\section{Two-level model of roughness decay after coalescence}

\subsection{Premises and statement}

An HfO$_2$ film grown from HfCl$_4$ beyond its crystallisation thickness is represented by a model with four premises. Crystals start together on a flat reference plane, at random and mutually independent positions with mean number $N$ per area. Each crystal is a hemisphere centred on the plane. Every cycle moves all exposed crystal surface outward by the same distance $g$ along its normal, so that after $n$ cycles the radius is $R=gn$. The plane outside the crystals stays at height zero.

The rms roughness $\sigma$ is the standard deviation of the surface height over the area. It is to be shown that
\begin{equation}
\sigma \;\to\; \sigma_{\mathrm{as}}=\frac{1}{2\pi N R}
\qquad\text{for}\qquad \Lambda\equiv\pi N R^2\to\infty ,
\label{eq:law}
\end{equation}
where the arrow means that $\sigma/\sigma_{\mathrm{as}}$ tends to 1. This is shown first for a surface with two height levels and then for the full random arrangement. The roughness of the two-level surface has a closed form at every radius for which both levels lie on the crystals.

\subsection{From crystal positions to heights}

A crystal whose centre lies at lateral distance $r<R$ from a chosen point reaches the height $\sqrt{R^2-r^2}$ there. This height falls with $r$, so the nearest centre determines the surface:
\begin{equation}
z=\sqrt{R^2-r^2}\quad (r<R),\qquad z=0\quad (r\ge R),
\label{eq:height}
\end{equation}
with $r$ now the distance to the nearest centre.

Let $M$ centres be placed independently and uniformly in an area $A$. The probability that none lies within $r$ of the chosen point is $(1-\pi r^2/A)^M$, if the disc of radius $r$ lies inside $A$. With $M/A=N$ fixed and $M\to\infty$ this becomes $\exp(-\pi N r^2)$. The scaled squared distance
\begin{equation}
x=\frac{r^2}{a},\qquad a=\frac{1}{\pi N},
\label{eq:scaled}
\end{equation}
therefore has the probability density $e^{-x}$ for $x\ge 0$. Its moments are
\begin{equation}
\langle x^k\rangle=\int_0^\infty x^k e^{-x}\,dx=k!\,,
\label{eq:moments}
\end{equation}
so its mean and its variance are both 1. In these variables $\Lambda=R^2/a$, and the covered part of the surface has $z=\sqrt{R^2-ax}$.

\subsection{The two levels}

A surface with a single level has zero roughness, so two levels are the minimum. Let $x$ take the value $x_1$ on an area fraction $w_1$ and the value $x_2$ on the remaining fraction $w_2$. The four unknowns are fixed by normalisation and by the first three moments, 1, 2 and 6. The model thus replaces the distribution of heights and makes no statement about the lateral arrangement of the levels.

Let $x_1$ and $x_2$ be the roots of $p(x)=x^2+bx+c$. Then the two-level averages of $p$ and of $xp$ vanish, which requires
\begin{equation}
2+b+c=0,\qquad 6+2b+c=0 .
\end{equation}
Hence $b=-4$ and $c=2$. The roots, and the weights that follow from $w_1+w_2=1$ and $w_1x_1+w_2x_2=1$, are
\begin{equation}
x_{1}=2-\sqrt2,\quad x_{2}=2+\sqrt2,\qquad
w_{1}=\frac{2+\sqrt2}{4},\quad w_{2}=\frac{2-\sqrt2}{4}.
\label{eq:nodes}
\end{equation}

The two heights are
\begin{equation}
z_i=\sqrt{R^2-a x_i}\,,\qquad i=1,2,
\label{eq:levels}
\end{equation}
and both are real and positive if $R^2>(2+\sqrt2)\,a$. This condition is a premise of all two-level results below.

\subsection{Closed solution}

The standard deviation of a quantity with two values is $\sqrt{w_1w_2}$ times their difference. Here $w_1w_2=1/8$, so that
\begin{equation}
\sigma_2=\frac{z_1-z_2}{2\sqrt2}.
\label{eq:sd}
\end{equation}
From (\ref{eq:levels}), $z_1^2-z_2^2=a(x_2-x_1)=2\sqrt2\,a$. Division by $z_1+z_2$ gives the height difference, and (\ref{eq:sd}) becomes
\begin{equation}
\sigma_2=\frac{a}{z_1+z_2}
=\frac{1}{2\pi N\bar z},\qquad \bar z=\frac{z_1+z_2}{2}.
\label{eq:closed}
\end{equation}
The two-level surface thus obeys the stated law at every permitted radius, with the midheight $\bar z$ in the place of $R$.

Since $z_2<\bar z<R$, the roughness is enclosed by
\begin{equation}
\frac{1}{2\pi N R}<\sigma_2<\frac{1}{2\pi N z_2}.
\label{eq:bounds}
\end{equation}
The ratio $z_2/R=\sqrt{1-x_2/\Lambda}$ tends to 1 for $\Lambda\to\infty$. The ratio of the two bounds then tends to 1, which proves (\ref{eq:law}) for the two-level model, including the factor $1/(2\pi)$.

The cause of the smoothing follows from the growth of each level. Differentiation of (\ref{eq:levels}) gives $dz_i/dR=R/z_i$, so the lower level rises faster than the upper one. With (\ref{eq:sd}),
\begin{equation}
\frac{d\sigma_2}{dR}=\frac{R}{2\sqrt2}\left(\frac1{z_1}-\frac1{z_2}\right)
=-\frac{R}{z_1z_2}\,\sigma_2 .
\label{eq:rate}
\end{equation}
For large $\Lambda$ the factor $R/(z_1z_2)$ approaches $1/R$, the relative decay rate of a roughness proportional to $1/R$.

\subsection{Roughness of the full random arrangement}

For the general statement the complete density $e^{-x}$ is kept. The uncovered fraction $e^{-\Lambda}$ has height zero and adds nothing to the first two height moments. The mean square height is
\begin{equation}
\frac{\langle z^2\rangle}{R^2}=\int_0^\Lambda\left(1-\frac{x}{\Lambda}\right)e^{-x}dx
=1-\frac{1-e^{-\Lambda}}{\Lambda}.
\label{eq:square}
\end{equation}
For the mean height, the substitution $x=\Lambda(1-t^2)$ and one integration by parts give
\begin{equation}
\frac{\langle z\rangle}{R}=2\Lambda\int_0^1t^2e^{-\Lambda(1-t^2)}dt=1-J,
\qquad J=\int_0^1e^{-\Lambda(1-t^2)}dt .
\label{eq:mean}
\end{equation}
The roughness of the random arrangement is therefore
\begin{equation}
\sigma=R\left[2J-J^2-\frac{1-e^{-\Lambda}}{\Lambda}\right]^{1/2}.
\label{eq:full}
\end{equation}

With $v=1-t^2$ the integral reads $J=\frac12\int_0^1e^{-\Lambda v}(1-v)^{-1/2}dv$. Watson's lemma permits the factor $(1-v)^{-1/2}$ to be expanded about $v=0$ and integrated term by term:
\begin{equation}
J=\frac{1}{2\Lambda}+\frac{1}{4\Lambda^2}+\frac{3}{8\Lambda^3}
+\frac{15}{16\Lambda^4}+O(\Lambda^{-5}).
\end{equation}
Inserted in (\ref{eq:full}), the terms in $1/\Lambda$ cancel and
\begin{equation}
\frac{\sigma^2}{R^2}=\frac{1}{4\Lambda^2}+\frac{1}{2\Lambda^3}
+\frac{23}{16\Lambda^4}+O(\Lambda^{-5}).
\end{equation}
Since $R/(2\Lambda)=\sigma_{\mathrm{as}}$, the square root is
\begin{equation}
\sigma=\frac{1}{2\pi NR}\left[1+\frac1\Lambda+\frac{19}{8\Lambda^2}
+O(\Lambda^{-3})\right],
\label{eq:general}
\end{equation}
which proves (\ref{eq:law}) for the random arrangement.

Expansion of (\ref{eq:closed}), with $x_1+x_2=4$ and $x_1^2+x_2^2=12$, gives
\begin{equation}
\sigma_2=\frac{1}{2\pi NR}\left[1+\frac1\Lambda+\frac{7}{4\Lambda^2}
+O(\Lambda^{-3})\right].
\label{eq:twoexp}
\end{equation}
The two models share the limit and the first correction. They part at relative order $\Lambda^{-2}$, where the fourth moment of $x$ enters. That moment is $4!=24$ for the random arrangement. For the two levels, $x^2=4x-2$ makes it $4\cdot6-2\cdot2=20$.

The plot below shows the roughness of both models divided by $\sigma_{\mathrm{as}}$, together with the shared first correction $1+1/\Lambda$; these ratios depend on $N$ and $R$ only through $\Lambda$. Near the smallest permitted value $\Lambda=2+\sqrt2$ the two-level roughness is the larger one, but it soon falls below that of the random arrangement. With increasing $\Lambda$ the two curves then merge with the first correction and approach 1.

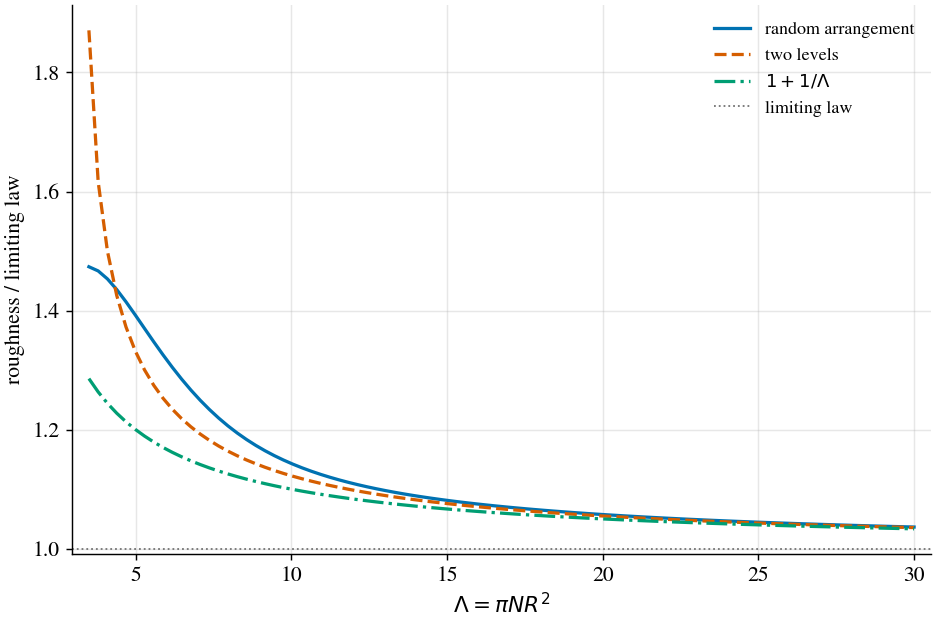

\subsection{Numbers}

The model film has an assumed crystal density $N=0.01$ nm$^{-2}$, which gives $a=31.8$ nm$^2$. The two-level solution then requires a radius above 10.4 nm. The table evaluates (\ref{eq:closed}) and (\ref{eq:full}) at three chosen radii and divides them by $\sigma_{\mathrm{as}}$.

\begin{center}
\begin{tabular}{ccccc}
\hline
$R$ (nm) & $\Lambda$ & $\sigma_{\mathrm{as}}$ (nm) & $\sigma_2/\sigma_{\mathrm{as}}$ & $\sigma/\sigma_{\mathrm{as}}$\\
\hline
20 & 12.6 & 0.796 & 1.09300 & 1.10244\\
40 & 50.3 & 0.398 & 1.02062 & 1.02091\\
80 & 201 & 0.199 & 1.00502 & 1.00503\\
\hline
\end{tabular}
\end{center}

In each row the two-level roughness lies between the limiting law and the roughness of the random arrangement. Both ratios fall towards 1 from row to row.

The two-level solution can also be inverted. Equations (\ref{eq:sd}) and (\ref{eq:closed}) give the difference and the sum of the heights for a required roughness $\sigma_2$:
\begin{equation}
z_1=\frac{a}{2\sigma_2}+\sqrt2\,\sigma_2,\qquad
z_2=\frac{a}{2\sigma_2}-\sqrt2\,\sigma_2 .
\end{equation}
The sum of the squares of (\ref{eq:levels}) is $z_1^2+z_2^2=2R^2-4a$, hence
\begin{equation}
R=\left[\left(\frac{a}{2\sigma_2}\right)^2+2a+2\sigma_2^2\right]^{1/2},
\qquad \sigma_2^2<\frac{a}{2\sqrt2}.
\label{eq:inverse}
\end{equation}
The condition on $\sigma_2$ states that $z_2$ is positive. The first term alone is the square of the radius given by the limiting law.

For a required roughness of 0.5 nm, (\ref{eq:inverse}) gives $R=32.8$ nm, whereas the limiting law gives 31.8 nm. With an assumed radial growth $g=0.1$ nm per cycle, the two-level surface first meets the requirement after 329 whole cycles, counted from the start of the crystals. The limiting law gives 319 cycles. At the radius from (\ref{eq:inverse}) the random arrangement has a roughness of 0.5003 nm. These lengths and cycle counts belong to the model film with its assumed $N$ and $g$.